\section{Phonon-number moments from normal ordering}

\subsection*{Problem}

One optical phonon mode of silicon is modelled as a harmonic oscillator with
\begin{equation}
H=\hbar\omega N,\qquad N=a^\dagger a,\qquad [a,a^\dagger]=1 .
\end{equation}
Energies are counted from the ground state, so the zero-point energy is left out of $H$. The wavenumber of the mode is $\tilde\nu=517$ cm$^{-1}$, the compiled TO value for silicon at 300 K (Ioffe Institute). It is assumed to be independent of temperature. The mode is studied at $T=600$ K. The constants are $hc=0.123984$ meV cm and $k_{\mathrm B}=0.086173$ meV/K.

\begin{enumerate}
\item[(a)] Write $N^n$ in normal order, with all $a^\dagger$ to the left of all $a$, for integer $n\ge 1$.
\item[(b)] Find $\langle N^n\rangle$ in a thermal state of mean occupation $\bar n$ and in a coherent state $|\alpha\rangle$.
\item[(c)] Evaluate $\langle N^n\rangle$ and the energies $\varepsilon_n=\langle H^n\rangle^{1/n}$ for $n=1,\dots,4$, for the thermal state at $T$ and for a coherent state with the same mean occupation. Find $\varepsilon_4$ for a coherent state with $|\alpha|=1$ as well.
\item[(d)] Find the standard deviation of the energy in the two states of equal mean occupation, and the heat capacity of the mode at $T$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Normal ordering.}
The product rule for commutators gives $[a^k,a^\dagger]=k\,a^{k-1}$, because each of the $k$ factors $a$ contributes $[a,a^\dagger]=1$ and leaves $k-1$ factors. Therefore
\begin{equation}
a^{\dagger k}a^k\,N
=a^{\dagger k}\left(a^\dagger a^k+k\,a^{k-1}\right)a
=a^{\dagger\,k+1}a^{k+1}+k\,a^{\dagger k}a^k .
\label{eq:step}
\end{equation}
Suppose that $N^n=\sum_{k=1}^{n}S(n,k)\,a^{\dagger k}a^k$. This holds for $n=1$ with $S(1,1)=1$. Multiplication by $N$ from the right and use of \eqref{eq:step} give an expansion of the same form for $N^{n+1}$, with
\begin{equation}
S(n+1,k)=S(n,k-1)+k\,S(n,k),
\label{eq:rec}
\end{equation}
where $S(n,k)=0$ for $k<1$ or $k>n$. By induction,
\begin{equation}
(a^\dagger a)^n=\sum_{k=1}^{n}S(n,k)\,a^{\dagger k}a^k .
\label{eq:normal}
\end{equation}

The coefficients are the Stirling numbers of the second kind: $S(n,k)$ counts the partitions of a set of $n$ elements into $k$ non-empty blocks. When element $n+1$ is added, it either forms a block of its own, which leaves $k-1$ blocks for the other elements, or joins one of $k$ existing blocks. These two cases are the two terms of \eqref{eq:rec}, and the starting value $S(1,1)=1$ agrees. The first four powers are
\begin{align}
N&=a^\dagger a,\nonumber\\
N^2&=a^\dagger a+a^{\dagger2}a^2,\nonumber\\
N^3&=a^\dagger a+3a^{\dagger2}a^2+a^{\dagger3}a^3,\nonumber\\
N^4&=a^\dagger a+7a^{\dagger2}a^2+6a^{\dagger3}a^3+a^{\dagger4}a^4 .
\end{align}

\paragraph{(b) Moments.}
On a number state, $a^k$ followed by $a^{\dagger k}$ gives
\begin{equation}
a^{\dagger k}a^k|m\rangle=m(m-1)\cdots(m-k+1)\,|m\rangle ,
\end{equation}
so that $a^{\dagger k}a^k=N(N-1)\cdots(N-k+1)$. In the thermal state the number state $|m\rangle$ has probability $p_m=(1-x)x^m$, with $x=e^{-\hbar\omega/k_{\mathrm B}T}$ and $0<x<1$. Differentiating the geometric series $k$ times yields
\begin{equation}
\langle a^{\dagger k}a^k\rangle_{\mathrm{th}}
=(1-x)\,x^k\frac{d^k}{dx^k}\frac{1}{1-x}
=k!\left(\frac{x}{1-x}\right)^k .
\end{equation}
The case $k=1$ identifies the bracket as the mean occupation,
\begin{equation}
\bar n=\frac{x}{1-x}=\frac{1}{e^{\hbar\omega/k_{\mathrm B}T}-1}.
\label{eq:bose}
\end{equation}
Wick's theorem for the thermal state gives the same result: the $k$ operators $a^\dagger$ can be paired with the $k$ operators $a$ in $k!$ ways, and each pair contributes $\langle a^\dagger a\rangle=\bar n$. With \eqref{eq:normal},
\begin{equation}
\langle N^n\rangle_{\mathrm{th}}=\sum_{k=1}^{n}S(n,k)\,k!\,\bar n^{\,k}.
\label{eq:thermal}
\end{equation}

A normalised coherent state obeys $a|\alpha\rangle=\alpha|\alpha\rangle$, hence $\langle a^{\dagger k}a^k\rangle=|\alpha|^{2k}$ and
\begin{equation}
\langle N^n\rangle_{\alpha}=\sum_{k=1}^{n}S(n,k)\,|\alpha|^{2k}.
\label{eq:coherent}
\end{equation}
At $|\alpha|=1$ this is the sum of the Stirling numbers over $k$, which is the Bell number $B_n$: $1,2,5,15$ for $n=1,\dots,4$.

\paragraph{(c) Numbers.}
The phonon quantum and the thermal energy are
\begin{align}
\hbar\omega&=hc\tilde\nu=64.1\ \mathrm{meV},\\
k_{\mathrm B}T&=51.7\ \mathrm{meV}.
\end{align}
Their ratio is $\hbar\omega/k_{\mathrm B}T=1.24$, and \eqref{eq:bose} gives $\bar n=0.407$. The thermal moments follow from \eqref{eq:thermal}:
\begin{align}
\langle N^2\rangle_{\mathrm{th}}&=\bar n+2\bar n^2,\nonumber\\
\langle N^3\rangle_{\mathrm{th}}&=\bar n+6\bar n^2+6\bar n^3,\nonumber\\
\langle N^4\rangle_{\mathrm{th}}&=\bar n+14\bar n^2+36\bar n^3+24\bar n^4 .
\end{align}
The coherent state of equal mean occupation has $|\alpha|^2=\bar n$, and \eqref{eq:coherent} gives
\begin{align}
\langle N^2\rangle_{\alpha}&=\bar n+\bar n^2,\nonumber\\
\langle N^3\rangle_{\alpha}&=\bar n+3\bar n^2+\bar n^3,\nonumber\\
\langle N^4\rangle_{\alpha}&=\bar n+7\bar n^2+6\bar n^3+\bar n^4 .
\end{align}
Since $H^n=(\hbar\omega)^nN^n$, the corresponding energies are $\varepsilon_n=\hbar\omega\,\langle N^n\rangle^{1/n}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $\langle N^n\rangle_{\mathrm{th}}$ & $\langle N^n\rangle_{\alpha}$ & $\varepsilon_n$, thermal (meV) & $\varepsilon_n$, coherent (meV)\\
\hline
1 & 0.407 & 0.407 & 26.1 & 26.1\\
2 & 0.739 & 0.573 & 55.1 & 48.5\\
3 & 1.81 & 0.973 & 78.1 & 63.5\\
4 & 5.83 & 2.00 & 99.6 & 76.2\\
\hline
\end{tabular}
\end{center}

For $n\ge2$ the thermal moment exceeds the coherent one by $\sum_k S(n,k)(k!-1)\bar n^k>0$, although the mean occupations are equal.

The thermal and coherent moments nearly agree at small mean occupation, and their ratio rises towards $n!$ at large $\bar n$, where the term $k=n$ dominates both sums. The plot shows this ratio for $n=2,3,4$ against the common mean occupation $\bar n=|\alpha|^2$. The vertical line marks the silicon mode at $T=600$ K, with $\bar n=0.407$.

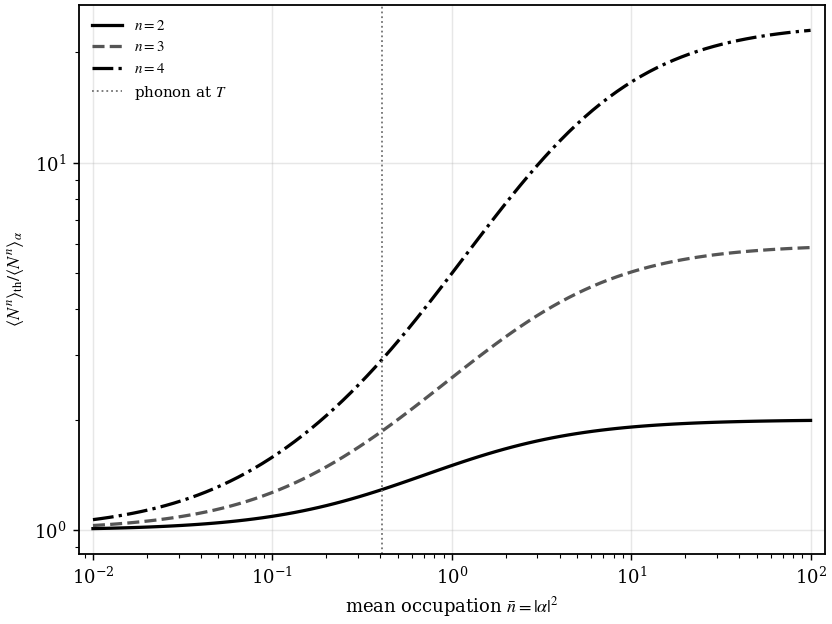

For $|\alpha|=1$ the mean energy is one quantum, $\hbar\omega$, and the fourth moment is $\langle H^4\rangle=B_4(\hbar\omega)^4=15(\hbar\omega)^4$. Thus
\begin{equation}
\varepsilon_4=15^{1/4}\,\hbar\omega=126\ \mathrm{meV}.
\end{equation}

\paragraph{(d) Energy fluctuations and heat capacity.}
Subtracting $\bar n^2$ from the second moments gives the variances of $N$: $\bar n(1+\bar n)$ in the thermal state and $\bar n$ in the coherent state. The standard deviations of the energy are therefore
\begin{align}
\sigma_{\mathrm{th}}&=\hbar\omega\sqrt{\bar n(1+\bar n)}=48.5\ \mathrm{meV},\\
\sigma_{\alpha}&=\hbar\omega\sqrt{\bar n}=40.9\ \mathrm{meV}.
\end{align}

The thermal mean energy is $U=\hbar\omega\bar n$. With $\omega$ independent of temperature, differentiation of \eqref{eq:bose} gives
\begin{equation}
\frac{d\bar n}{dT}=\frac{\hbar\omega}{k_{\mathrm B}T^2}\,\bar n(1+\bar n).
\end{equation}
The heat capacity of the mode is thus fixed by the thermal variance of its energy:
\begin{equation}
C=\frac{dU}{dT}=\frac{\sigma_{\mathrm{th}}^2}{k_{\mathrm B}T^2}
=0.0759\ \mathrm{meV/K}=0.881\,k_{\mathrm B}.
\end{equation}
These numbers belong to the harmonic model with the wavenumber assumed constant between 300 K and 600 K.